PROBLEM

A layer of clean dry air of thickness L = 5 mm separates a purge stream (z = 0) from a surface (z = L) that takes up ammonia but no air. The temperature is T = 295 K and the pressure p = 10⁵ Pa, both uniform. The ammonia mole fraction is held at x₁(0) = 5 × 10⁻⁸ and x₁(L) = 10⁻⁸. The state is steady and the air in the layer is at rest.

Model: both gases are dilute and consist of smooth, elastic hard spheres. Dry air (species 2) is treated as one gas with a mean molecular mass.
  m₁ = 17.03 amu (ammonia), m₂ = 28.96 amu (air)
  d₁ = 0.35 nm, d₂ = 0.37 nm (assumed diameters)

(a) Derive the first approximation to the binary diffusion coefficient D₁₂, in which each species has a Maxwellian velocity distribution about its own drift velocity. Show that it does not depend on composition at fixed n and T.
(b) Calculate D₁₂.
(c) Calculate the ammonia flux N₁ and check the premise of small drift.

Convention: n = n₁ + n₂ is the total number density, and D₁₂ is defined by J₁ = n₁(u₁ − U) = −D₁₂ dn₁/dz at uniform n, where U = (n₁u₁ + n₂u₂)/n.

SOLUTION

(a) Derivation

Step 1: relative velocity. Let w = u₁ − u₂ be the drift difference along z, and m_r = m₁m₂/(m₁ + m₂) the reduced mass. The difference of two independent Gaussian velocities is Gaussian. Its mean is w, and its variance per component is
  s² = kT/m₁ + kT/m₂ = kT/m_r.
For |w| ≪ s, the distribution of the relative velocity g is, to first order in w,
  F = (2πs²)^(−3/2) exp(−g²/2s²) (1 + g_z w/s²).

Step 2: one collision. Spheres touch at the centre distance d₁₂ = (d₁ + d₂)/2. An impact parameter b gives the deflection angle χ through b = d₁₂ cos(χ/2), so cos χ = 2b²/d₁₂² − 1. The average over the collision disc is
  ⟨cos χ⟩ = (1/πd₁₂²) ∫₀^d₁₂ (2b²/d₁₂² − 1) 2πb db = 0.
The relative velocity after the collision therefore averages to zero, and molecule 1 loses the mean z-momentum m_r g_z.

Step 3: friction. Collisions at relative speed g occur at the rate n₁n₂πd₁₂²g per unit volume. Species 1 thus loses momentum per volume and time
  R = n₁n₂ m_r πd₁₂² ⟨g g_z⟩.
The term of F without w gives zero by symmetry. The other gives, with ⟨g g_z²⟩₀ = ⟨g³⟩₀/3,
  ⟨g g_z⟩ = w⟨g³⟩₀/(3s²),
  ⟨g³⟩₀ = 4π(2πs²)^(−3/2) ∫₀^∞ g⁵ exp(−g²/2s²) dg = 8√(2/π) s³.
Hence R = Kw, with
  K = (8/3) n₁n₂ d₁₂² √(2π m_r kT).

Step 4: momentum balance. In the steady state, without external forces and to first order in the drifts, the partial-pressure gradient balances friction:
  kT dn₁/dz = −Kw.
Species 2 obeys the same equation with the opposite sign on the right, so n is uniform.

Step 5: diffusion coefficient. From the definition of U,
  J₁ = (n₁n₂/n) w = −[n₁n₂kT/(nK)] dn₁/dz.
Comparison with the definition of D₁₂ gives

  D₁₂ = n₁n₂kT/(nK) = [3/(8 n d₁₂²)] √(kT/(2π m_r)).

K is proportional to n₁n₂, so this product cancels. At fixed n and T the result is independent of composition.

(b) Diffusion coefficient

  m_r = 10.72 amu = 1.781 × 10⁻²⁶ kg
  d₁₂ = 0.360 nm, d₁₂² = 1.296 × 10⁻¹⁹ m²
  n = p/(kT) = 2.455 × 10²⁵ m⁻³
  √(kT/(2π m_r)) = 190.8 m/s

  D₁₂ = 3 × (190.8 m/s) / [8 × (2.455 × 10²⁵ m⁻³) × (1.296 × 10⁻¹⁹ m²)]
      = 2.25 × 10⁻⁵ m²/s = 0.225 cm²/s

This value belongs to the model with the assumed diameters.

(c) Flux and check

With the air at rest, u₂ = 0 and N₁ = n₁u₁ = n₁w. Then J₁ = n₂N₁/n, and since dn₁/dz = −dn₂/dz,
  N₁ = (nD₁₂/n₂) dn₂/dz.
In the steady state N₁ is the same at every z. Integration from 0 to L gives
  N₁ = (nD₁₂/L) ln{[1 − x₁(L)]/[1 − x₁(0)]}.

Numerically,
  nD₁₂/L = 1.104 × 10²³ m⁻² s⁻¹
  ln{…} = 4.000 × 10⁻⁸
  N₁ = 4.42 × 10¹⁵ m⁻² s⁻¹ = 4.42 × 10¹¹ cm⁻² s⁻¹, directed towards the surface.

Since N₁ is constant and n₁ falls with z, the drift u₁ = N₁/n₁ is largest at z = L:
  u₁(L) = N₁/[n x₁(L)] = 0.0180 m/s
  s = √(kT/m_r) = 478 m/s
  u₁(L)/s = 3.8 × 10⁻⁵

The premise |w| ≪ s is met throughout the layer.

The two friction curves merge at small w/s and separate as the drift grows; at w = s the full one lies 9.7% above the linear one. Plotted is R in units of n₁n₂πd₁₂²kT, once with the full displaced Gaussian for the relative velocity and once with its first-order form from Step 1. In these units the curves contain no further parameters, and the largest ratio in the layer, w/s = 3.8 × 10⁻⁵, lies far down in the linear range.

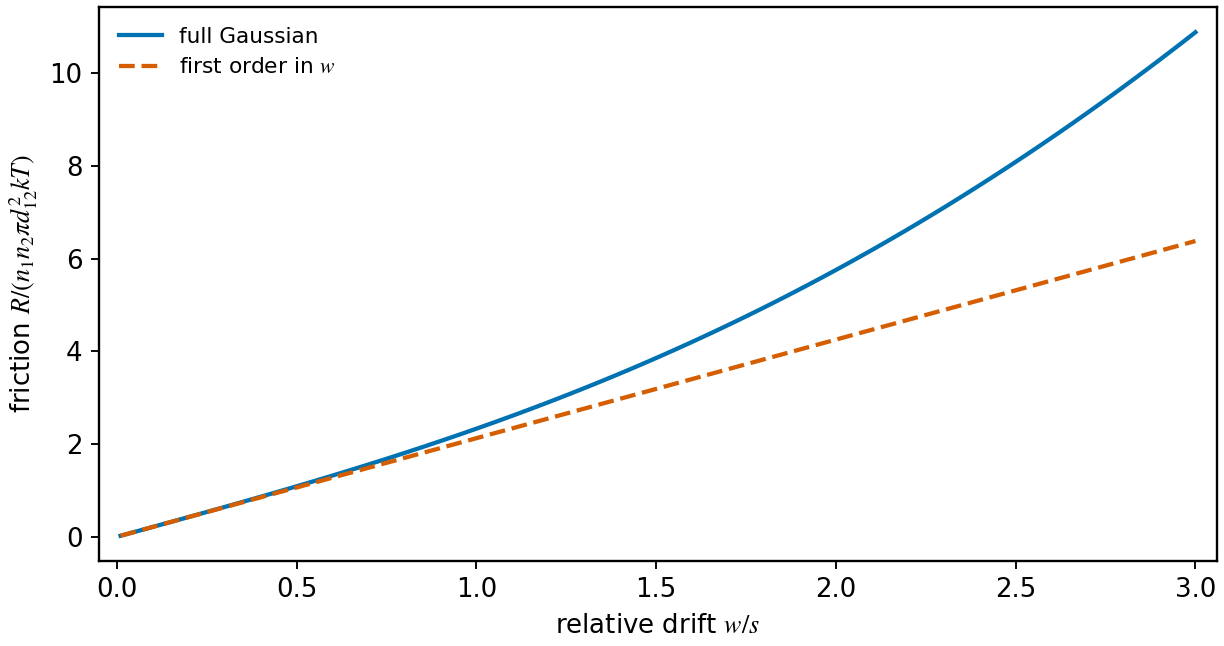

ANSWERS: D₁₂ = 2.25 × 10⁻⁵ m²/s; N₁ = 4.42 × 10¹⁵ m⁻² s⁻¹.